LIMITS AND SCALING OF A POINT-HEATED ANISOTROPIC PLATE

1. Premises and mapping

Steady conduction; constant symmetric positive conductivity tensor k with principal values k1, k2, k3 along x, y, z; det k = k1k2k3; r = k⁻¹. θ is the temperature rise above ambient, P the source power.

Full space: Σ kᵢ ∂ᵢ²θ = −P δ(x)δ(y)δ(z).

Put xᵢ′ = xᵢ √(k0/kᵢ), with k0 > 0 arbitrary. Then k0 ∇′²θ = −P′ δ³(x′), where P′ = P √(k0³/det k). The isotropic solution P′/(4πk0 r′), transformed back, is

θ = P / [4π √(det k) √(r_ij xᵢ xⱼ)].

k0 has cancelled. Isotherms are ellipsoids with axes √k1 : √k2 : √k3. The flux is

qᵢ = −kᵢ ∂ᵢθ = P xᵢ / [4π √(det k) (r_ij xᵢ xⱼ)^(3/2)],

hence radial. No heat crosses a plane through the source, so that plane may be made adiabatic. If all of P enters one half-space, θ doubles there.

2. Dimensional analysis of the plate

Model: a laterally infinite plate of a layered semiconductor, faces normal to z. Front face z = 0 adiabatic except at the source; back face z = d at ambient.

On the front face θ depends on P, k1, k2, k3, x, y, d. These eight quantities, with dimensions built from power, temperature and length, form five groups. The mapping makes the problem isotropic in the plane and leaves two:

θ = P F(u) / [2π √(det k) ρ],  ρ² = x²/k1 + y²/k2,  u = ρ√k3/d.

Surface isotherms of a point source are therefore ellipses of axis ratio √(k1/k2) at every u.

Images at z = 2nd with signs (−1)ⁿ satisfy both face conditions:

F(u) = 1 + 2u Σ_{n≥1} (−1)ⁿ/√(u² + 4n²).

3. Near and far regimes

u ≪ 1: expand each root in u/(2n) and sum over n:
F = 1 − u ln 2 + 3ζ(3)u³/32 + …
The first correction is a uniform drop in θ, P ln 2/(2πd√(k1k2)), independent of k3.

u ≫ 1: Poisson summation gives F = 2u Σ_{m=1,3,5…} K₀(mπu/2), with K₀ the modified Bessel function. The m = 1 term yields
F = 2√u exp(−πu/2) [1 − 1/(4πu) + …].

Define the crossover by F(u_c) = 1/2: u_c = 0.793.

F(u), the ratio of the plate's point field to the half-space point field, is plotted against u together with the near form through u³ and the two-term far form; no other parameter enters. The near form follows the full curve at small u and still lies close to it at u_c, but turns upward at larger u. The far form approaches the full curve from below as u grows.

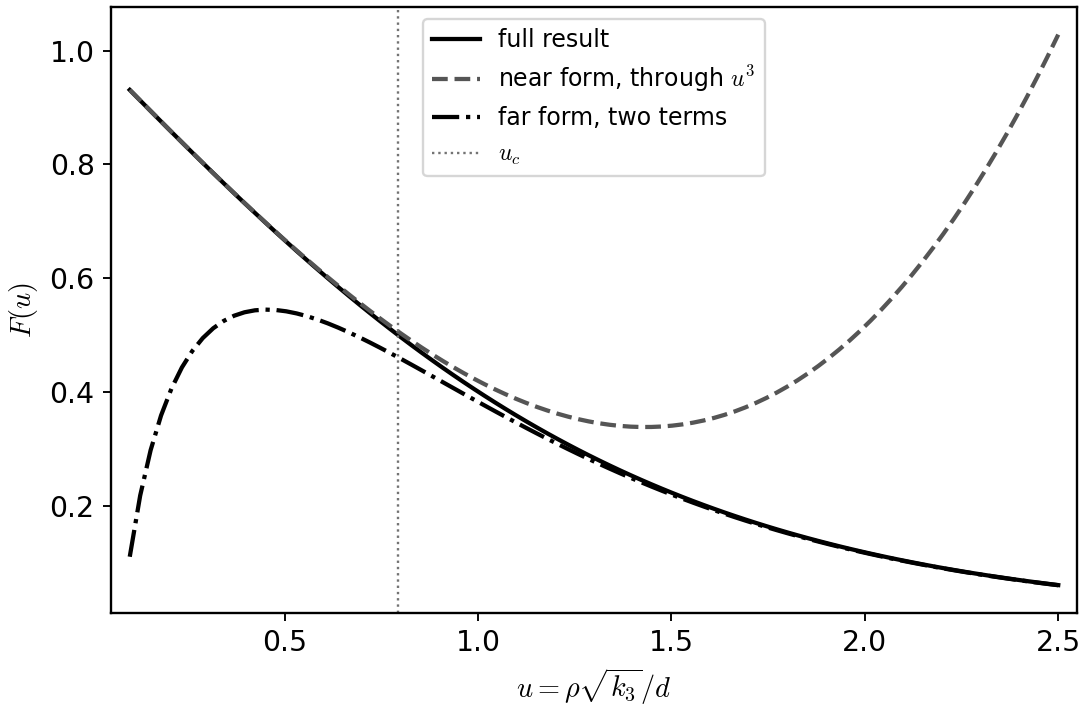

On the x axis u = (x/d)√(k3/k1), and the prefactor is P/(2πx√(k2k3)). Varying one parameter at a time:

P: θ ∝ P throughout.
x: small, θ ∝ 1/x; large, exponential decay. Crossover x_c = u_c d√(k1/k3).
d: large, half-space; small, exponential suppression. Crossover d = (x/u_c)√(k3/k1).
k1: large, θ independent of k1; small, exponential suppression. Crossover k1 = k3x²/(u_c d)².
k2: θ ∝ k2^(−1/2) throughout.
k3: small, θ ∝ k3^(−1/2); large, exponential suppression. Crossover k3 = k1(u_c d/x)².

4. Finite source

Spread P uniformly over a disc of radius a on a half-space. Label axes so that s = k1/k2 ≥ 1.

x ≫ a: average the point field over the disc. First moments vanish; second moments are a²/4 per axis. The relative corrections are

x axis: (a²/8x²)(2 − s);  y axis: (a²/8y²)(2 − 1/s).

An isotherm of major semi-axis x then has axis ratio
√s [1 − 3a²(s − 1)/(8x²)] to order a²/x²: the source size makes it rounder for s > 1.

Centre: direct integration gives
θ₀ = 2P K(m)/(π²a√(k1k3)),  m = 1 − 1/s,
K(m) = ∫₀^{π/2} dφ/√(1 − m cos²φ).

Equating θ₀ to the point field on the x axis gives the source-size crossover x_a = (π/4)(a√s/K).

Anisotropy regimes, k1 and k3 fixed:
s → 1: averaging the expanded integrand gives K = (π/2)(1 + m/4 + …).
s → ∞: with t = tan φ,
K = ∫₀^∞ dt/√((1 + t²)(t² + 1/s)).
The map t → 1/(t√s) exchanges the parts below and above t = s^(−1/4), so K is twice the lower part. Expanding (1 + t²)^(−1/2) through t⁴ gives
K = L + (1/4)(L − 1)/s + …,  L = ln(4√s).
The forms (π/2)(1 + m/4) and L cross at s = 2.23.

5. Numbers for the model plate

Assumed: k1 = 40, k2 = 10, k3 = 2 W/(m K); d = 100 µm; a = 5 µm; P = 2 mW.

Point-isotherm axis ratio: 2.00.
Crossovers on the x axis: x_a = 3.64 µm, x_c = 355 µm.
At x = 50 µm: u = 0.112; half-space point field 1.42 K; plate point field 1.31 K.
Near-source drop due to the back face: 0.110 K to first order.
Disc-source isotherm on a half-space, major semi-axis 50 µm: axis ratio 1.978.
Disc centre on a half-space: θ₀ = 19.5 K.
At x = 1000 µm: u = 2.24; two-term far form gives 6.12 mK.

The reading at 50 µm lies between x_a and x_c; the one at 1000 µm lies beyond x_c.